# Permanent electric moments of atoms: angular-momentum limits and the quadrupoles of the p shell

An atomic state of definite total angular momentum $J$ and definite parity has permanent electric moments of even rank $l\le 2J$ only. Its quadrupole moment depends on the projection $M$ through one fixed polynomial. I derive both statements, then work out the remaining constant for the terms of highest spin of the configurations $p^1$ to $p^5$, and finish with the $^3P$ term of carbon.

## Premises and conventions

1. The nucleus is a point charge at the origin, at rest and without spin. The electrons have charge $-e$, with $e>0$. No external field acts.
2. Angular momenta are in units of $\hbar$. $\mathbf J=\sum_i(\mathbf l_i+\mathbf s_i)$ is the total electronic angular momentum. The states $|JM\rangle$ of one level share all other quantum numbers and are connected by $J_\pm=J_x\pm iJ_y$ with the Condon–Shortley phases.
3. The level has a definite parity, and the expectation values of $r^l$ that occur are finite.
4. A permanent moment is the expectation value of a multipole operator in a state of the level.

For $l\ge1$ the nucleus at the origin contributes nothing, so the multipole operators are

$$Q_{lm}=-e\sum_i r_i^l\,C_{lm}(\theta_i,\varphi_i),\qquad C_{lm}=\sqrt{\frac{4\pi}{2l+1}}\,Y_{lm}. \tag{1}$$

For the quadrupole I use the traceless Cartesian tensor with the factor one half,

$$\Theta_{\alpha\beta}=-\frac e2\sum_i\left(3r_{i\alpha}r_{i\beta}-r_i^2\delta_{\alpha\beta}\right).$$

Since $C_{20}=P_2(\cos\theta)=(3\cos^2\theta-1)/2$, its $zz$ component is $\Theta_{zz}=Q_{20}$. I write $\Theta(J,M)=\langle JM|Q_{20}|JM\rangle$.

## Step 1: parity removes the odd ranks

Inversion $\Pi$ takes every $\mathbf r_i$ to $-\mathbf r_i$. The distance $r_i$ stays the same and $Y_{lm}$ acquires the factor $(-1)^l$, so

$$\Pi^{-1}Q_{lm}\Pi=(-1)^lQ_{lm}.$$

All states of the level obey $\Pi|JM\rangle=p|JM\rangle$ with the same $p=\pm1$. Therefore

$$\langle JM'|Q_{lm}|JM\rangle=p^2(-1)^l\langle JM'|Q_{lm}|JM\rangle=(-1)^l\langle JM'|Q_{lm}|JM\rangle .$$

For odd $l$ the matrix element equals its own negative and vanishes. This covers off-diagonal elements too, so a superposition of different $M$ within the level also has no dipole, octupole or other odd moment.

## Step 2: the multipole operators are spherical tensors

The operators $l_\pm$ of one electron are first-order differential operators in the angles. The product rule gives, for any function $f$ of the angles and any wave function $\psi$,

$$l_\pm(f\psi)=(l_\pm f)\psi+f\,(l_\pm\psi),\qquad\text{so}\qquad [l_\pm,f]=(l_\pm f).$$

I put $f=C_{lm}$ and use the ladder relation of the spherical harmonics. The factor $r_i^l$ commutes with $\mathbf l_i$. The orbital angular momentum of one electron commutes with functions of the coordinates of another, and every spin commutes with $Q_{lm}$. Summing over electrons, I get

$$[J_\pm,Q_{lm}]=\sqrt{l(l+1)-m(m\pm1)}\;Q_{l,m\pm1},\qquad [J_z,Q_{lm}]=m\,Q_{lm}. \tag{2}$$

These commutators define a spherical tensor operator of rank $l$, which is the condition for the Wigner–Eckart theorem. I need two of its consequences and obtain both directly from (2).

## Step 3: the limit $l\le2J$

From the second relation in (2), $\langle JM'|Q_{lm}|JM\rangle$ vanishes unless $M'=M+m$.

Suppose $l>2J$. The component $m=l$ would have to raise $M$ by $l$, but two projections within the level differ by at most $2J$. So every matrix element of $Q_{ll}$ within the level is zero.

Now I lower $m$. For $m>-l$, (2) gives

$$\sqrt{l(l+1)-m(m-1)}\,\langle JM'|Q_{l,m-1}|JM\rangle=\langle JM'|J_-Q_{lm}-Q_{lm}J_-|JM\rangle .$$

The operator $J_-$ acting on $|JM\rangle$, and its adjoint $J_+$ acting on $|JM'\rangle$, stay within the level. The right-hand side therefore contains matrix elements of $Q_{lm}$ within the level and nothing else. If these vanish, so do those of $Q_{l,m-1}$, because the square root is nonzero. By induction from $m=l$ down to $m=-l$, all components vanish.

Together with Step 1:

$$\boxed{\text{Permanent moments of a level of definite } J \text{ and parity: } l \text{ even and } l\le2J.}$$

This is a necessary condition. A moment that it permits can still vanish for another reason, and Step 7 contains a case. A quadrupole requires $J\ge1$. Levels with $J=0$ or $J=\tfrac12$ have no permanent electric moment beyond their net charge.

## Step 4: how the quadrupole depends on $M$

I take $J\ge1$ and write $q(M)=\Theta(J,M)$. Two uses of (2) with $l=2$ give $[J_+,Q_{20}]=\sqrt6\,Q_{21}$ and $[J_-,Q_{21}]=\sqrt6\,Q_{20}$, hence

$$[J_-,[J_+,Q_{20}]]=6\,Q_{20}. \tag{3}$$

The double commutator written out is

$$J_-J_+Q_{20}-J_-Q_{20}J_+-J_+Q_{20}J_-+Q_{20}J_+J_- .$$

Let $a(M)=J(J+1)-M(M+1)$, the squared norm of $J_+|JM\rangle$. The squared norm of $J_-|JM\rangle$ is then $a(M-1)$. The diagonal elements of the four products, signs included, are

- $a(M)\,q(M)$ from the first,
- $-a(M)\,q(M+1)$ from the second,
- $-a(M-1)\,q(M-1)$ from the third,
- $a(M-1)\,q(M)$ from the fourth.

Equation (3) becomes a recursion:

$$a(M)\,[q(M)-q(M+1)]+a(M-1)\,[q(M)-q(M-1)]=6\,q(M). \tag{4}$$

At $M=J$ the coefficient $a(J)$ is zero, so (4) fixes $q(J-1)$ in terms of $q(J)$. For every $M$ from $J$ down to $-J+1$ the coefficient $a(M-1)$ is positive, so each further value follows from the two above it. The whole set is therefore fixed by the single number $q(J)$.

It remains to find a solution. I try $f(M)=3M^2-X$ with $X=J(J+1)$. The differences are

$$f(M)-f(M+1)=-3(2M+1),\qquad f(M)-f(M-1)=3(2M-1).$$

With $a(M)=X-M^2-M$ and $a(M-1)=X-M^2+M$, the left-hand side of (4) is

$$\begin{aligned}
&-3(2M+1)(X-M^2-M)+3(2M-1)(X-M^2+M)\\
&\quad=3\left[-2(X-M^2)+M(2M+1)+M(2M-1)\right]\\
&\quad=18M^2-6X=6f(M).
\end{aligned}$$

So $f$ solves the recursion. At the top of the ladder $f(J)=3J^2-J(J+1)=J(2J-1)$, which is nonzero for $J\ge1$. Scaling $f$ to the correct value at $M=J$ gives

$$\boxed{\Theta(J,M)=\Theta(J,J)\,\frac{3M^2-J(J+1)}{J(2J-1)}}. \tag{5}$$

Two consequences follow.

**The tensor is axial.** In a state $|JM\rangle$ the components $Q_{2m}$ with $m\ne0$ have zero expectation value, since they change $M$. The off-diagonal Cartesian components and the difference $\Theta_{xx}-\Theta_{yy}$ are combinations of these, so they vanish. The trace is zero, which leaves $\Theta_{xx}=\Theta_{yy}=-\tfrac12\Theta_{zz}$.

**The average over the level is zero.** Since $\sum_M M^2=J(J+1)(2J+1)/3$, the numerator of (5) sums to zero over $M$. An ensemble with equal populations of all $M$ has no mean quadrupole, although its individual states may have one.

The plot below shows equation (5) for a level with $J=4$, with the quadrupole in units of its value at $M=J$. The nine allowed projections lie on one parabola. The four states with $|M|\ge3$ have the sign of $\Theta(J,J)$, the five with $|M|\le2$ have the opposite sign, and together they average to the zero line.

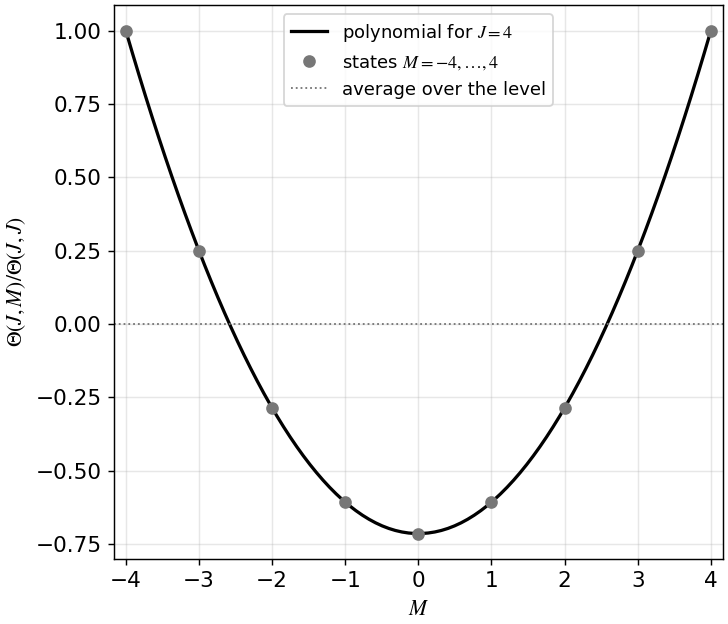

## Step 5: one electron in a p orbital

To find the remaining constant I need a model of the state. I add these premises:

5. The Hamiltonian is free of spin terms at this stage, so that $L$, $S$, $M_L$ and $M_S$ are good quantum numbers.
6. The atom has closed subshells and one open $p$ subshell. The three $p$ orbitals share a normalised radial function $R(r)$, and each term is described within this one configuration.

Let $\langle r^2\rangle=\int_0^\infty R^2r^4\,dr$ be the mean square radius of a $p$ electron. With $x=\cos\theta$, the angular densities integrated over $\varphi$ are $\tfrac32x^2$ for $m=0$ and $\tfrac34(1-x^2)$ for $m=\pm1$. The mean values $g_m$ of $P_2$ are

$$g_0=\int_{-1}^{1}\frac32x^2\,\frac{3x^2-1}{2}\,dx=\frac34\left(\frac65-\frac23\right)=\frac25,$$

$$g_{\pm1}=\int_{-1}^{1}\frac34(1-x^2)\,\frac{3x^2-1}{2}\,dx=\frac38\left(\frac83-2-\frac65\right)=-\frac15 .$$

A $p$ electron with projection $m$ thus contributes $-e\langle r^2\rangle g_m$ to $\Theta_{zz}$. The sum $g_1+g_0+g_{-1}$ is zero, so three electrons of equal spin that fill the three orbitals contribute nothing. The same cancellation holds for any closed subshell: its orbitals run over all $m$ of one orbital angular momentum, and the average found in Step 4 is zero. An $s$ orbital has no quadrupole by Step 3, applied to its orbital angular momentum.

## Step 6: the terms of highest spin

For a Slater determinant of orthonormal spin orbitals, the expectation value of a sum of one-electron operators is the sum of the orbital expectation values. Hence

$$\Theta_{zz}=-e\langle r^2\rangle\sum_{\text{occupied }p}g_m . \tag{6}$$

I choose the largest $M_S$ that the Pauli principle permits in each configuration. No larger $S$ exists there, so these determinants have $S=M_S$. I then list their values of $M_L$.

- **$p^1$.** One spin-up electron has $m=1,0,-1$. This is $^2P$. The state $M_L=0$ has $m=0$ occupied, and $\sum g_m=\tfrac25$.
- **$p^2$.** Two spin-up electrons must have different $m$. The sets $\{1,0\}$, $\{1,-1\}$ and $\{0,-1\}$ have $M_L=1,0,-1$. This is $^3P$. The state $M_L=0$ is $\{1,-1\}$, and $\sum g_m=-\tfrac25$.
- **$p^3$.** Three spin-up electrons fill all three orbitals, with $M_L=0$ as the single possibility. This is $^4S$, and $\sum g_m=0$.
- **$p^4$.** Three spin-up electrons contribute zero. The one spin-down electron has $m=M_L=1,0,-1$. This is $^3P$. For $M_L=0$, $\sum g_m=\tfrac25$.
- **$p^5$.** Three spin-up electrons contribute zero. The two spin-down electrons occupy different orbitals, as in $p^2$. This is $^2P$. For $M_L=0$, $\sum g_m=-\tfrac25$.

In each list every $M_L$ occurs once, so each determinant is itself the state $|L\,M_L\,S\,M_S{=}S\rangle$ and no mixing of determinants is needed. The operator $Q_{20}$ commutes with $S_\pm$, so its expectation value is the same for all other $M_S$ of the term. Equation (6) gives:

| Configuration and term | $\Theta_{zz}(M_L=0)$ |
|---|---|
| $p^1\;{}^2P$ | $-\tfrac25e\langle r^2\rangle$ |
| $p^2\;{}^3P$ | $+\tfrac25e\langle r^2\rangle$ |
| $p^3\;{}^4S$ | $0$ |
| $p^4\;{}^3P$ | $-\tfrac25e\langle r^2\rangle$ |
| $p^5\;{}^2P$ | $+\tfrac25e\langle r^2\rangle$ |

The value of $\langle r^2\rangle$ belongs to the atom in question. The signs follow from the shape of the density. One electron with $m=0$ places negative charge along the $z$ axis and makes $\Theta_{zz}$ negative. A pair with $m=\pm1$ places it around the equator and makes $\Theta_{zz}$ positive.

The other projections follow without a new integral. Since $Q_{lm}$ commutes with the spins, (2) also holds with $\mathbf L$ in place of $\mathbf J$. Steps 3 and 4 carry over, with $l\le2L$ and with $L,M_L$ in (5). For $L=1$ this gives

$$\Theta(M_L=\pm1)=-\tfrac12\,\Theta(M_L=0). \tag{7}$$

For $p^2$ I can compare this with the determinant $\{1,0\}$: its sum is $g_1+g_0=\tfrac15$, so $\Theta_{zz}=-\tfrac15e\langle r^2\rangle$, in agreement with (7).

## Step 7: the levels $^3P_J$ of $p^2$

Now I let spin–orbit coupling split the term into levels of definite $J$, with the premise that it does not mix in other terms. The states are then fixed combinations of $|M_L,M_S\rangle$. Because $Q_{20}$ changes neither $M_L$ nor $M_S$, cross terms vanish and $\Theta(J,M)$ is a weighted mean of the values for $M_L$.

- **$J=2$.** The top state is $|1,1\rangle$, with $M_L=1$. Hence $\Theta(2,2)=-\tfrac15e\langle r^2\rangle$.
- **$J=1$.** Lowering the top state of $J=2$ gives a state proportional to $|0,1\rangle+|1,0\rangle$. The state $J=1$, $M=1$ is orthogonal to it, $(|1,0\rangle-|0,1\rangle)/\sqrt2$. Hence $\Theta(1,1)=\tfrac12\left(-\tfrac15+\tfrac25\right)e\langle r^2\rangle=+\tfrac1{10}e\langle r^2\rangle$.
- **$J=0$.** Step 3 gives zero.

Equation (5) supplies the other projections:

$$\Theta(2,\pm1)=\tfrac1{10}e\langle r^2\rangle,\qquad \Theta(2,0)=\tfrac15e\langle r^2\rangle,\qquad \Theta(1,0)=-\tfrac15e\langle r^2\rangle .$$

The level $J=2$ also shows that the limit of Step 3 is a necessary condition. It permits a moment with $l=4$, but the limit $l\le2L=2$ excludes that moment under the present premises.

## Numerical illustration: the $^3P$ term of carbon

I model a carbon atom of a process plasma between collisions, with the external field set to zero. Its configuration is $1s^22s^22p^2$ and its term $^3P$. For the $2p$ radial function I take the model form $R(r)\propto r\,e^{-\zeta r}$, with an assumed exponent $\zeta=$ 1.6 $/a_0$, where $a_0$ is the Bohr radius. The mean square radius is

$$\langle r^2\rangle=\frac{\int_0^\infty r^6e^{-2\zeta r}\,dr}{\int_0^\infty r^4e^{-2\zeta r}\,dr}=\frac{6!}{4!\,(2\zeta)^2}=\frac{15}{2\zeta^2}.$$

With the assumed exponent this is 2.93 $a_0^2$. The entry for $p^2$ in Step 6 becomes

$$\Theta_{zz}(M_L=0)=+\frac25\,e\,\frac{15}{2\zeta^2}=\frac{3e}{\zeta^2}.$$

The model value is 1.17 $e a_0^2$, or 5.26 × 10⁻⁴⁰ C m². For $M_L=\pm1$, equation (7) gives −0.586 $e a_0^2$.

With spin–orbit coupling included as in Step 7, the same radius gives these values:

| Level | $M$ | $\Theta(J,M)$ in $e\langle r^2\rangle$ | $\Theta(J,M)$ in $e a_0^2$ |
|---|---|---|---|
| $^3P_0$ | $0$ | $0$ | $0$ |
| $^3P_1$ | $\pm1$ | $+\tfrac1{10}$ | 0.293 |
| $^3P_1$ | $0$ | $-\tfrac15$ | −0.586 |
| $^3P_2$ | $\pm2$ | $-\tfrac15$ | −0.586 |
| $^3P_2$ | $\pm1$ | $+\tfrac1{10}$ | 0.293 |
| $^3P_2$ | $0$ | $+\tfrac15$ | 0.586 |

The numbers in the last column scale as $1/\zeta^2$ and belong to the model orbital. The fractions in the column before it follow from angular momentum and the stated coupling, whatever the radial function. In particular, the state $M_L=0$ of the term has a positive quadrupole, while the level $^3P_0$ has none: it contains the three values of $M_L$ with equal weight, and their quadrupoles cancel.